Dear colleague,

The amount of silicon that a halide gas carries from your hot source to your cold zone follows from a single equilibrium,

$$\mathrm{SiX_4(g)+Si(s)\rightleftharpoons 2\,SiX_2(g)},\tag{1}$$

where X is a halogen. Running to the right, it consumes the source. Running to the left, it is the disproportionation that lays down the deposit. I derive the yield per mole of tetrahalide fed in, then the pressure that makes this yield largest, and finish with numbers for a model of the fluoride system.

## Premises

1. The gas is an ideal mixture of $\mathrm{SiX_4}$ and $\mathrm{SiX_2}$, with no other species and no carrier gas.
2. Silicon is a pure solid, in the same phase in both zones, and its chemical potential $\mu_s(T)$ is taken to be independent of pressure. There is no other condensed phase, so all the halogen stays in the gas.
3. The total pressure $P$ is the same in both zones.
4. The feed is pure $\mathrm{SiX_4}$. A parcel of it, exchanging no matter with other parcels, reaches equilibrium with excess silicon at $T_1$. It then leaves the source and reaches equilibrium with its own deposit at $T_2<T_1$. The deposit stays behind when the gas moves on.
5. The standard enthalpy $\Delta H^\circ$ and entropy $\Delta S^\circ$ of reaction (1), as written, are constant between $T_2$ and $T_1$, and $\Delta H^\circ>0$.

The standard pressure is $P^\circ=1$ bar, and I write $p=P/P^\circ$, which is the numerical value of the total pressure in bar. The subscripts $t$ and $d$ denote tetrahalide and dihalide, the subscripts 1 and 2 denote the hot and cold zones, and $R$ is the gas constant. All amounts, and the Gibbs energy $G$, are counted per mole of original tetrahalide.

## Counting the atoms

Let $a$ be the fraction of the tetrahalide that has been converted. By the stoichiometry of (1), the gas then holds

$$n_t=1-a,\qquad n_d=2a,\qquad n_t+n_d=1+a.$$

The amount of halogen atoms is $4(1-a)+2(2a)=4$ whatever the value of $a$. A mole of original tetrahalide therefore means the same thing at every point of your tube: the parcel of gas that contains four moles of X atoms. Each molecule of either kind contains one silicon atom, so the amount of silicon in the gas is

$$n_{\mathrm{Si}}^{\mathrm{gas}}=(1-a)+2a=1+a.\tag{2}$$

Of this, one mole came with the feed and $a$ moles came from the solid. By Dalton's law the partial pressures, in units of $P^\circ$, are the mole fractions times $p$:

$$p_t=\frac{1-a}{1+a}\,p,\qquad p_d=\frac{2a}{1+a}\,p.\tag{3}$$

## Equilibrium at one temperature

At fixed temperature and pressure, the closed system of parcel and solid is in equilibrium at the minimum of its Gibbs energy. By premise 1 the chemical potentials of the gases are $\mu_i=\mu_i^\circ(T)+RT\ln p_i$. If $n_0$ is the amount of solid at $a=0$, then $n_0-a$ remains at conversion $a$, and

$$G=(n_0-a)\mu_s+(1-a)\mu_t+2a\mu_d.$$

I define the standard Gibbs energy of reaction and the dimensionless equilibrium constant by

$$\Delta G^\circ=2\mu_d^\circ-\mu_t^\circ-\mu_s,\qquad K=\exp\left(-\frac{\Delta G^\circ}{RT}\right).$$

Inserting (3), and collecting the terms independent of $a$ in $G_0=n_0\mu_s+\mu_t^\circ$, gives

$$\frac{G-G_0}{RT}=-a\ln K+(1-a)\ln\frac{(1-a)p}{1+a}+2a\ln\frac{2ap}{1+a}.\tag{4}$$

When we differentiate with respect to $a$, the terms that come from differentiating the logarithms cancel:

$$(1-a)\left(-\frac{1}{1-a}-\frac{1}{1+a}\right)+2a\left(\frac1a-\frac{1}{1+a}\right)=-1+2-\frac{1+a}{1+a}=0.$$

What remains is $-\ln K-\ln p_t+2\ln p_d$, that is,

$$\frac{dG}{da}=RT\ln\frac{Q}{K},\qquad Q=\frac{p_d^2}{p_t}=\frac{4a^2p}{1-a^2}.\tag{5}$$

A second differentiation gives

$$\frac{d^2G}{da^2}=RT\left(\frac2a+\frac{2a}{1-a^2}\right)=\frac{2RT}{a(1-a^2)}>0\qquad(0<a<1).$$

The slope (5) thus rises monotonically, from $-\infty$ as $a\to0$ to $+\infty$ as $a\to1$. It has a single zero, and that zero is the minimum of $G$. There $Q=K$, which is the law of mass action. Written out, it reads $4a^2p=K(1-a^2)$, or $a^2(K+4p)=K$. The positive root is

$$\boxed{a(T)=\sqrt{\frac{K(T)}{K(T)+4p}}}\tag{6}$$

This state can be reached if the solid is not used up first, so the excess of silicon in premise 4 means $n_0>a(T_1)$. I call a gas of composition (6) saturated with silicon. From here on I abbreviate $K_j=K(T_j)$ and $a_j=a(T_j)$.

## Why the cold zone receives silicon

By premise 5, $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$ with constant coefficients, so

$$\ln K=\frac{\Delta S^\circ}{R}-\frac{\Delta H^\circ}{RT},\qquad \frac{d\ln K}{dT}=\frac{\Delta H^\circ}{RT^2}.\tag{7}$$

The logarithm of (6) is $\ln a=\tfrac12[\ln K-\ln(K+4p)]$. Its derivative with respect to $\ln K$ is $\tfrac12[1-K/(K+4p)]=\tfrac12(1-a^2)$, and the chain rule then gives

$$\left(\frac{\partial a}{\partial T}\right)_P=\frac{a(1-a^2)}{2}\,\frac{\Delta H^\circ}{RT^2}.\tag{8}$$

Because $\Delta H^\circ>0$, both $K$ and $a$ increase with temperature: $K_1>K_2$ and $a_1>a_2$.

Now bring the saturated parcel from the source to $T_2$ without letting it react. Its composition and total pressure are unchanged, so it still has $Q=K_1$, while the equilibrium constant has dropped to $K_2$. By (5),

$$\left.\frac{dG}{da}\right|_{a_1,\,T_2}=RT_2\ln\frac{K_1}{K_2}>0.$$

The Gibbs energy falls when $a$ decreases, so reaction (1) runs to the left and solid forms. The ratio $Q/K=K_1/K_2$ is the supersaturation of the arriving gas, and it does not depend on $P$.

## The yield

The parcel enters the cold zone with no solid, so at conversion $a\le a_1$ it has deposited the amount $a_1-a$. Its Gibbs energy is again (4), now at $T_2$ and with $n_0=a_1$. The minimum lies at $a_2$, which is within the allowed range because $a_2<a_1$.

By (2), the gas brings in $1+a_1$ moles of silicon and takes out $1+a_2$. Silicon is conserved, so the difference is the deposit:

$$\boxed{Y=a_1-a_2=\sqrt{\frac{K_1}{K_1+4p}}-\sqrt{\frac{K_2}{K_2+4p}}}\tag{9}$$

in moles of silicon per mole of original tetrahalide, under premises 1 to 5. In terms of molecules, $2Y$ moles of dihalide disappear, and they give $Y$ moles of tetrahalide and $Y$ moles of solid.

The balance involves the entering and leaving states and nothing in between. If your gas stays in equilibrium while it cools, the deposit is spread along the temperature gradient, with the amount per unit temperature interval given by (8). Its integral from $T_2$ to $T_1$ is again $a_1-a_2$.

If you determine the dihalide mole fraction $x=p_d/p$ at the exit of each zone, you can obtain the yield without knowing $K$. From (3), $x=2a/(1+a)$, hence $a=x/(2-x)$ and

$$Y=\frac{2(x_1-x_2)}{(2-x_1)(2-x_2)}.\tag{10}$$

In a single pass the source loses $a_1$, and the part $a_2$ of that loss leaves with the exhaust. The fraction of the etched silicon that you recover is therefore

$$\eta=\frac{Y}{a_1}=1-\sqrt{\frac{K_2}{K_1}\,\frac{K_1+4p}{K_2+4p}}.\tag{11}$$

## The best pressure

Expanding (9) at the two ends of the pressure range gives the leading terms

$$Y\simeq2p\left(\frac1{K_2}-\frac1{K_1}\right)\quad(4p\ll K_2),\qquad Y\simeq\frac{\sqrt{K_1}-\sqrt{K_2}}{2\sqrt p}\quad(4p\gg K_1).$$

The yield vanishes in both limits. As $p\to0$ the gas remains dihalide even in the cold zone, and as $p\to\infty$ it remains tetrahalide even at the source. To locate the maximum between them, differentiate (9):

$$\frac{dY}{dp}=\frac{2\sqrt{K_2}}{(K_2+4p)^{3/2}}-\frac{2\sqrt{K_1}}{(K_1+4p)^{3/2}}.$$

This derivative is positive when

$$\frac{K_1+4p}{K_2+4p}>r,\qquad r\equiv\left(\frac{K_1}{K_2}\right)^{1/3}>1,$$

and negative when the inequality is reversed. The left side equals $1+(K_1-K_2)/(K_2+4p)$, which falls monotonically from $r^3$ to 1 as $p$ grows. It passes through $r$ once, so $Y$ has a single maximum. Setting the two sides equal and using $K_1=r^3K_2$ gives $4p(r-1)=K_2(r^3-r)$, so the best pressure $P_*=p_*P^\circ$ is fixed by

$$p_*=\frac{K_2\,r(r+1)}{4}.\tag{12}$$

At this pressure $K_2+4p_*=K_2(r^2+r+1)$ and $K_1+4p_*=rK_2(r^2+r+1)$. Equation (6) then gives $a_2=1/\sqrt{r^2+r+1}$ and $a_1=ra_2$, whence

$$Y_{\max}=\frac{r-1}{\sqrt{r^2+r+1}},\qquad \eta_*=1-\frac1r.\tag{13}$$

By (7),

$$r=\exp\left[\frac{\Delta H^\circ}{3R}\left(\frac1{T_2}-\frac1{T_1}\right)\right].$$

The greatest yield is thus set by the reaction enthalpy and your two temperatures. The reaction entropy drops out of it, but scales the pressure at which it is reached by the factor $\exp(\Delta S^\circ/R)$. The falling ratio $(K_1+4p)/(K_2+4p)$ also appears in (11), so the recovered fraction $\eta$ rises monotonically with pressure, including beyond $P_*$, where the yield declines.

## A numerical illustration

Take X = F, with the source at $T_1$ = 1600 K, the cold zone at $T_2$ = 1400 K and a total pressure of 20 Pa. I treat $\mathrm{SiF_4}$, $\mathrm{SiF_2}$ and solid silicon as a model system obeying premises 1 to 5, with the assumed round parameters $\Delta H^\circ$ = 400 kJ/mol and $\Delta S^\circ$ = 190 J/(mol K). The results below belong to this model and are not data on the real fluorides.

The reduced pressure is $p$ = 2.00 × 10⁻⁴, and equations (7), (6) and (3) give:

| Quantity | Source | Cold zone |
|---|---|---|
| Temperature (K) | 1600 | 1400 |
| Equilibrium constant $K$ | 7.34 × 10⁻⁴ | 1.00 × 10⁻⁵ |
| Converted fraction $a$ | 0.692 | 0.111 |
| Mole fraction $x$ of $\mathrm{SiF_2}$ | 0.818 | 0.200 |
| Partial pressure of $\mathrm{SiF_2}$ (Pa) | 16.4 | 4.00 |
| Partial pressure of $\mathrm{SiF_4}$ (Pa) | 3.64 | 16.0 |

Gas brought unreacted from the source to the cold zone has a supersaturation of 73.4. By (9) it deposits $Y$ = 0.581 mol of silicon per mole of original $\mathrm{SiF_4}$, and by (11) this is 83.9% of the silicon etched from the source.

For these two temperatures $r$ = 4.19, and (12) puts the best pressure at 5.43 Pa, below the chosen one. If you lower the pressure to that value, the recovered fraction falls to 76.1%, while the yield rises to its maximum of 0.669 mol of silicon per mole of $\mathrm{SiF_4}$.

The yield peaks where the gap between the two converted fractions is widest: at $P_*$ the cold zone is already down to $a_2$ = 0.210, while the source still has $a_1$ = 0.878. The figure follows $a_1$, $a_2$, $Y$ and $\eta$ against the total pressure for the same model, with $T_1$ = 1600 K and $T_2$ = 1400 K held fixed. Raising the pressure far beyond $P_*$ gains you little in recovery, since $\eta$ levels off at 0.883 while the yield falls toward zero.

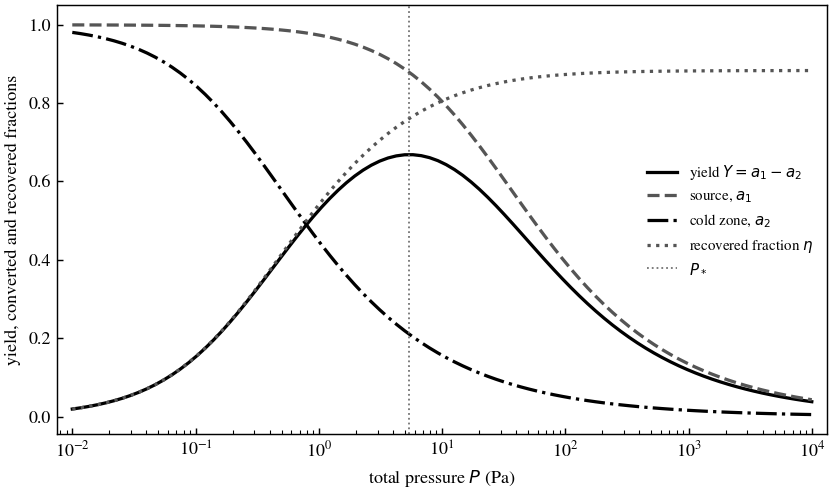

